# How do I infer the sticking probability and the ion yield from the stoichiometry of GeCl$_x$ etch products?

## Question

I am modelling germanium etched by chlorine atoms (flux $\Gamma_n$) together with ions of fixed energy (flux $\Gamma_i$) that bring no chlorine. The surface has $n_s$ sites per unit area, each a Ge atom. A site gains Cl atoms one at a time at rate $a$ until it holds $m=4$. Ions remove any site holding $j\ge 1$ atoms at rate $r$, as GeCl$_j$, and expose a bare site. Bare sites are not sputtered, nothing etches spontaneously, and chlorine leaves by no other route. I write

$$a=\frac{s\,\Gamma_n}{n_s},\qquad r=\frac{Y\,\Gamma_i}{n_s},$$

where $s$ is the sticking probability on an unsaturated site and $Y$ is the number of Ge atoms removed per ion when no site is bare. Both are independent of $j$ and of the fluxes, and both are unknown.

The steady-state readings below are made up for the exercise and rounded like data. Here $\rho=\Gamma_n/\Gamma_i$, $x$ is the mean number of Cl atoms per removed Ge atom, and $y$ is the number of Ge atoms removed per ion.

| Run $k$ | $\rho_k$ | $x_k$ | $y_k$ |
|---|---|---|---|
| 1 | 2 | 1.27 | 0.47 |
| 2 | 8 | 1.88 | 1.26 |
| 3 | 25 | 2.71 | 1.91 |
| 4 | 80 | 3.51 | 2.19 |
| 5 | 250 | 3.77 | 2.44 |

The readings have independent Gaussian errors, with standard deviation $\sigma$ = 0.04 in $x$ and $\varepsilon$ = 0.03 in $\ln y$. The settings $\rho_k$ have no scatter. However, the meters for the atom flux, the ion flux and the flux of removed Ge each have an unknown constant calibration factor. The logarithms of these factors are independent, with zero mean and standard deviations $\varepsilon_n$ = 0.1, $\varepsilon_i$ = 0.05 and $\varepsilon_e$ = 0.02. The stoichiometry is measured separately from these meters.

How do I get $s$ and $Y$ with error bars? At which flux ratio is a stoichiometry reading most informative, and how can I check the model?

## Answer

The stoichiometry fixes the ratio $s/Y$, and the yield then fixes $Y$. Both statements follow from the steady state of your site model.

### 1. The forward problem

Let $\theta_j$ be the fraction of sites holding $j$ chlorine atoms, with $\sum_j\theta_j=1$. For any $m\ge2$ your rules give

$$\dot\theta_0=-a\theta_0+r(1-\theta_0),$$

$$\dot\theta_j=a\theta_{j-1}-(a+r)\theta_j\quad(0<j<m),$$

$$\dot\theta_m=a\theta_{m-1}-r\theta_m .$$

Define $q=a/(a+r)$, the probability that a partly chlorinated site gains another atom before an ion removes it. In the steady state the first equation gives $\theta_0=1-q$, the second $\theta_j=q\theta_{j-1}$, and the third $\theta_m=(a/r)\theta_{m-1}$. Since $a/r=q/(1-q)$,

$$\theta_j=(1-q)q^j\quad(j<m),\qquad \theta_m=q^m .$$

All chlorinated sites are removed at the same rate, and together they cover the fraction $1-\theta_0=q$. The share of GeCl$_j$ among the products is therefore $p_j=\theta_j/q$:

$$p_j=(1-q)q^{j-1}\quad(1\le j<m),\qquad p_m=q^{m-1}. \tag{1}$$

The share with at least $\ell$ chlorine atoms is a telescoping sum, equal to $q^{\ell-1}$. Adding these shares for $\ell=1,\dots,m$ counts a molecule GeCl$_j$ $j$ times, so the mean is

$$x=X(q)=\sum_{\ell=1}^{m}q^{\ell-1}=\frac{1-q^m}{1-q}. \tag{2}$$

The flux of removed Ge is $n_s r q$. Dividing by $\Gamma_i$ and inserting your expressions for the rates gives

$$y=Yq,\qquad q=\frac{\kappa\rho}{1+\kappa\rho},\qquad \kappa\equiv\frac{s}{Y}. \tag{3}$$

As $\rho$ goes from zero to infinity, $q$ rises from 0 to 1, and $x$ rises monotonically from 1 to $m$. The results conserve chlorine: the amount leaving per ion is $xy=s\rho(1-q^m)$, which is the amount sticking per ion on the unsaturated fraction $1-\theta_m$.

The site density has dropped out of (2) and (3). Your data thus cannot determine $n_s$, nor $a$ and $r$ separately. Once $s$ and $Y$ are known, a transient would determine them: by the equation for $\theta_0$, the removal flux relaxes after a step in the incident fluxes with time constant $1/(a+r)=n_s/(s\Gamma_n+Y\Gamma_i)$.

### 2. What a single stoichiometry reading gives

From here on $m=4$, so $X=1+q+q^2+q^3$. Because $X$ increases monotonically, each reading with $1<x<4$ corresponds to one $q$ between 0 and 1. The substitution $q=t-\tfrac13$ turns the cubic into $t^3+\tfrac23t=x-\tfrac{20}{27}$. The identity $\sinh3\phi=3\sinh\phi+4\sinh^3\phi$, used with $t=\tfrac{2\sqrt2}{3}\sinh\phi$, then gives

$$q=\frac13\left[2\sqrt2\,\sinh\!\left(\frac13\operatorname{arsinh}\frac{27x-20}{4\sqrt2}\right)-1\right],\qquad \kappa=\frac{q}{\rho(1-q)}. \tag{4}$$

I propagate the scatter to first order throughout, and "relative error" means the standard deviation of the logarithm. Put $\lambda=\ln\kappa$. Equation (3) gives $dq/d\lambda=q(1-q)$, so the sensitivity of the stoichiometry is

$$g(q)\equiv\frac{dX}{d\lambda}=q(1-q)(1+2q+3q^2)=q+q^2+q^3-3q^4. \tag{5}$$

An error $\delta x$ changes $\lambda$ by $\delta x/g$. One reading therefore determines $\kappa$ with relative error $\sigma/g$:

| Run | $q$ from (4) | $\kappa$ from (4) | $\sigma/g$ |
|---|---|---|---|
| 1 | 0.214 | 0.136 | 15.2 % |
| 2 | 0.502 | 0.126 | 5.8 % |
| 3 | 0.744 | 0.116 | 5.1 % |
| 4 | 0.913 | 0.132 | 9.5 % |
| 5 | 0.961 | 0.098 | 18.6 % |

The sensitivity vanishes at $q=0$, where the product is GeCl, and at $q=1$, where it is GeCl$_4$. Its maximum lies at

$$g'(q)=1+2q+3q^2-12q^3=0 .$$

By Descartes' rule of signs this equation has one positive root. It is $q$ = 0.678, where $g$ = 0.815 and $x$ = 2.45. **A stoichiometry reading is most informative about $\kappa$ when $x$ is near 2.4**, and its relative error is then 4.9 %. You can tune to this point without knowing $\kappa$. Of your five runs, run 3 has the smallest error.

### 3. Fitting all ten readings

Put $\mu=\ln Y$ and let $q_k$ now denote the model value (3) at $\rho_k$, a function of $\lambda$. With your error model, maximum likelihood for the $N=5$ runs means minimising

$$\chi^2=\sum_k\frac{[x_k-X(q_k)]^2}{\sigma^2}+\sum_k\frac{[\ln y_k-\mu-\ln q_k]^2}{\varepsilon^2}. \tag{6}$$

Angle brackets will denote the plain average over runs. The condition $\partial\chi^2/\partial\mu=0$ gives

$$\mu=\langle\ln(y_k/q_k)\rangle . \tag{7}$$

In the derivative with respect to $\lambda$, each yield residual is multiplied by $d\ln q_k/d\lambda=1-q_k$. By (7) these residuals sum to zero, so we may subtract the average of that multiplier and use

$$d_k=\bar q-q_k,\qquad \bar q=\langle q_k\rangle,\qquad \sum_k d_k=0 .$$

Then $\mu$ drops out, and with $g_k=g(q_k)$ we are left with one equation in one unknown:

$$\frac{1}{\sigma^2}\sum_k g_k\,[x_k-X(q_k)]+\frac{1}{\varepsilon^2}\sum_k d_k\ln\frac{y_k}{q_k}=0 . \tag{8}$$

Solving (8) numerically gives $\kappa$ = 0.121. Equation (7) then gives $Y$ = 2.49, and $s=\kappa Y$ = 0.301. These are parameters of the model fitted to the made-up readings, not measured properties of germanium. Each single-run value of $\kappa$ in the table above lies within two of its own standard errors of the joint value. The most informative stoichiometry corresponds to $\rho$ = 17.4.

### 4. How the scatter carries through

Let the readings differ from their model values by $\delta x_k$ and $\delta\eta_k$, where $\eta_k=\ln y_k$. These errors shift the fit by $\delta\lambda$ and $\delta\mu$. To first order the stoichiometry residual is $\delta x_k-g_k\,\delta\lambda$, and $\ln(y_k/q_k)$ changes by $\delta\eta_k-(1-q_k)\,\delta\lambda$. Insert both into (8) and use $\sum_k d_k(1-q_k)=\sum_k d_k^2$:

$$\delta\lambda=V\left[\sum_k\frac{g_k\,\delta x_k}{\sigma^2}+\sum_k\frac{d_k\,\delta\eta_k}{\varepsilon^2}\right], \tag{9}$$

$$\frac1V=I_x+I_y,\qquad I_x=\sum_k\frac{g_k^2}{\sigma^2},\qquad I_y=\sum_k\frac{d_k^2}{\varepsilon^2}.$$

The errors are independent, so $\operatorname{Var}\lambda=V^2(I_x+I_y)=V$. The term $I_y$ measures the spread of the $q_k$: yields taken at a single flux ratio would say nothing about $\kappa$.

Linearising (7), and using $\ln s=\lambda+\mu$, gives

$$\delta\ln Y=\langle\delta\eta\rangle-(1-\bar q)\,\delta\lambda,\qquad \delta\ln s=\langle\delta\eta\rangle+\bar q\,\delta\lambda . \tag{10}$$

The average $\langle\delta\eta\rangle$ has variance $\varepsilon^2/N$. By (9) its covariance with $\delta\lambda$ is $V\sum_k d_k/N=0$. Hence

$$\operatorname{Var}\ln Y=\frac{\varepsilon^2}{N}+(1-\bar q)^2V,\qquad \operatorname{Var}\ln s=\frac{\varepsilon^2}{N}+\bar q^{\,2}V, \tag{11}$$

$$\operatorname{Cov}(\ln s,\ln Y)=\frac{\varepsilon^2}{N}-\bar q(1-\bar q)V .$$

The uncertainty of $\kappa$ is thus shared between the two parameters according to $\bar q$. Runs near saturation, where $y\to Y$, pass it to $s$. Runs starved of chlorine, where $y\to s\rho$, pass it to $Y$.

At the fitted parameters $\bar q$ = 0.662, $I_x$ = 851 and $I_y$ = 454, so the stoichiometry supplies 65 % of $1/V$. The relative errors from scatter are 2.8 % for $\kappa$, 1.6 % for $Y$ and 2.3 % for $s$. The two terms of the covariance nearly cancel for this set of runs, leaving a correlation coefficient of 0.02.

### 5. How calibration errors carry through

Suppose the meters report $c_n$, $c_i$ and $c_e$ times the true atom, ion and Ge fluxes. Every $\rho_k$ is then multiplied by $c_n/c_i$ and every $y_k$ by $c_e/c_i$. All residuals in (6) keep their values if the parameters become

$$\kappa'=\frac{c_i}{c_n}\,\kappa,\qquad Y'=\frac{c_e}{c_i}\,Y,\qquad s'=\frac{c_e}{c_n}\,s . \tag{12}$$

The fit is equally good for any calibration factors, so $\chi^2$ cannot reveal them. The ion calibration cancels from $s$, and the atom calibration cancels from $Y$. Taking logarithms of (12), add $\varepsilon_n^2+\varepsilon_i^2$ to $\operatorname{Var}\ln\kappa$, $\varepsilon_e^2+\varepsilon_i^2$ to $\operatorname{Var}\ln Y$, and $\varepsilon_e^2+\varepsilon_n^2$ to $\operatorname{Var}\ln s$. Multiplying each relative error by the estimate gives the standard errors:

| Parameter | Estimate | Error from scatter | Error including calibration |
|---|---|---|---|
| $\kappa$ | 0.121 | 0.003 | 0.014 |
| $Y$ | 2.49 | 0.04 | 0.14 |
| $s$ | 0.301 | 0.007 | 0.031 |

The atom meter accounts for 92 % of the total variance of $\ln s$. Further runs with the same meter leave that contribution unchanged.

The table takes the scale of $x$ to be correct. If every $x$ were instead too large by a small fraction $b$, then $\delta x_k=b\,X(q_k)$ in (9) would give

$$\delta\ln\kappa=Gb,\qquad G=\frac{V}{\sigma^2}\sum_k g_kX(q_k).$$

Here $G$ = 2.84, so a scale error of 0.97 % shifts $\kappa$ by as much as its error from scatter. By (10), positive $b$ raises $\ln s$ by $\bar qGb$ and lowers $\ln Y$ by $(1-\bar q)Gb$.

### 6. Checking the model

**Goodness of fit.** For the linearised model with Gaussian errors, the minimum of (6) follows a $\chi^2$ distribution with $2N-2=8$ degrees of freedom, which has mean 8 and standard deviation 4. Your readings give 7.2, within one standard deviation of that mean.

Can one pair of parameters describe both the stoichiometry and the yield at every flux ratio? The plot shows your readings against $\rho$ together with the curves (2) and (3) for $m=4$, $\kappa$ = 0.121 and $Y$ = 2.49: both sets lie close to their curves as $x$ rises from near 1 towards 4 and $y$ saturates at $Y$. The vertical line marks $\rho$ = 17.4, where the stoichiometry curve is steepest on the logarithmic axis and a reading of $x$ therefore fixes $\kappa$ best.

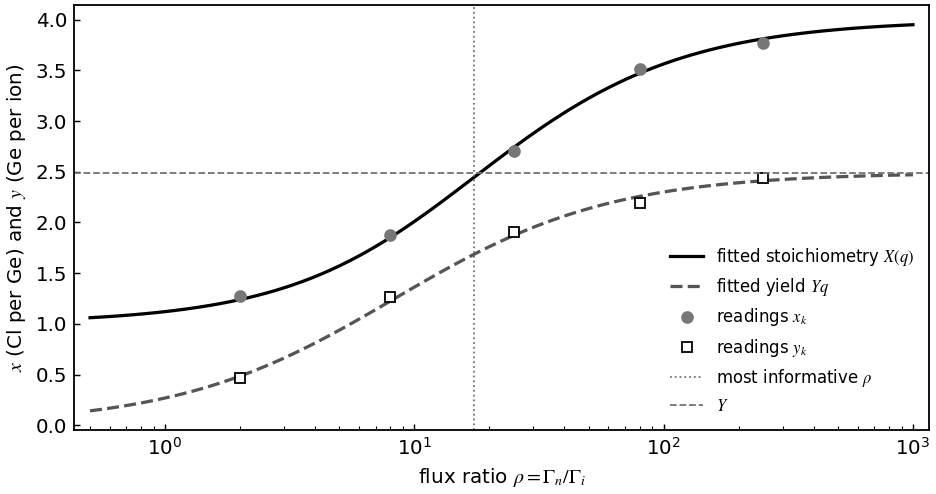

**Two independent values of $\kappa$.** The model requires the same $q$ to govern the rise of the stoichiometry and the saturation of the yield. Minimising the first sum in (6) by itself gives $\kappa$ = 0.122, with relative error $I_x^{-1/2}$ = 3.4 %. Minimising the second by itself gives 0.119, with $I_y^{-1/2}$ = 4.7 %. Their logarithms differ by 0.48 times the combined standard error $(1/I_x+1/I_y)^{1/2}$, so the two values agree.

**The individual products.** The fit used the mean of the distribution (1), and it now predicts the separate shares. Their errors follow from

$$\frac{d\ln p_j}{d\lambda}=(j-1)(1-q)-q\quad(j<4),\qquad \frac{d\ln p_4}{d\lambda}=3(1-q),$$

whose magnitudes, multiplied by $\sqrt V$, are the relative errors. The meter calibrations do not enter, because (12) leaves $\kappa\rho$ unchanged. For run 3:

| Product | Predicted share (%) |
|---|---|
| GeCl | 24.9 ± 0.5 |
| GeCl$_2$ | 18.7 ± 0.3 |
| GeCl$_3$ | 14.0 ± 0.1 |
| GeCl$_4$ | 42.4 ± 0.9 |

Equation (1) also gives a test that needs no fitted parameter: $p_2/p_1=p_3/p_2=q<1$ at every flux ratio. Even when $x=2$, the model produces more GeCl than GeCl$_2$. A product distribution with more GeCl$_2$ than GeCl would therefore contradict your premises for every choice of $s$ and $Y$.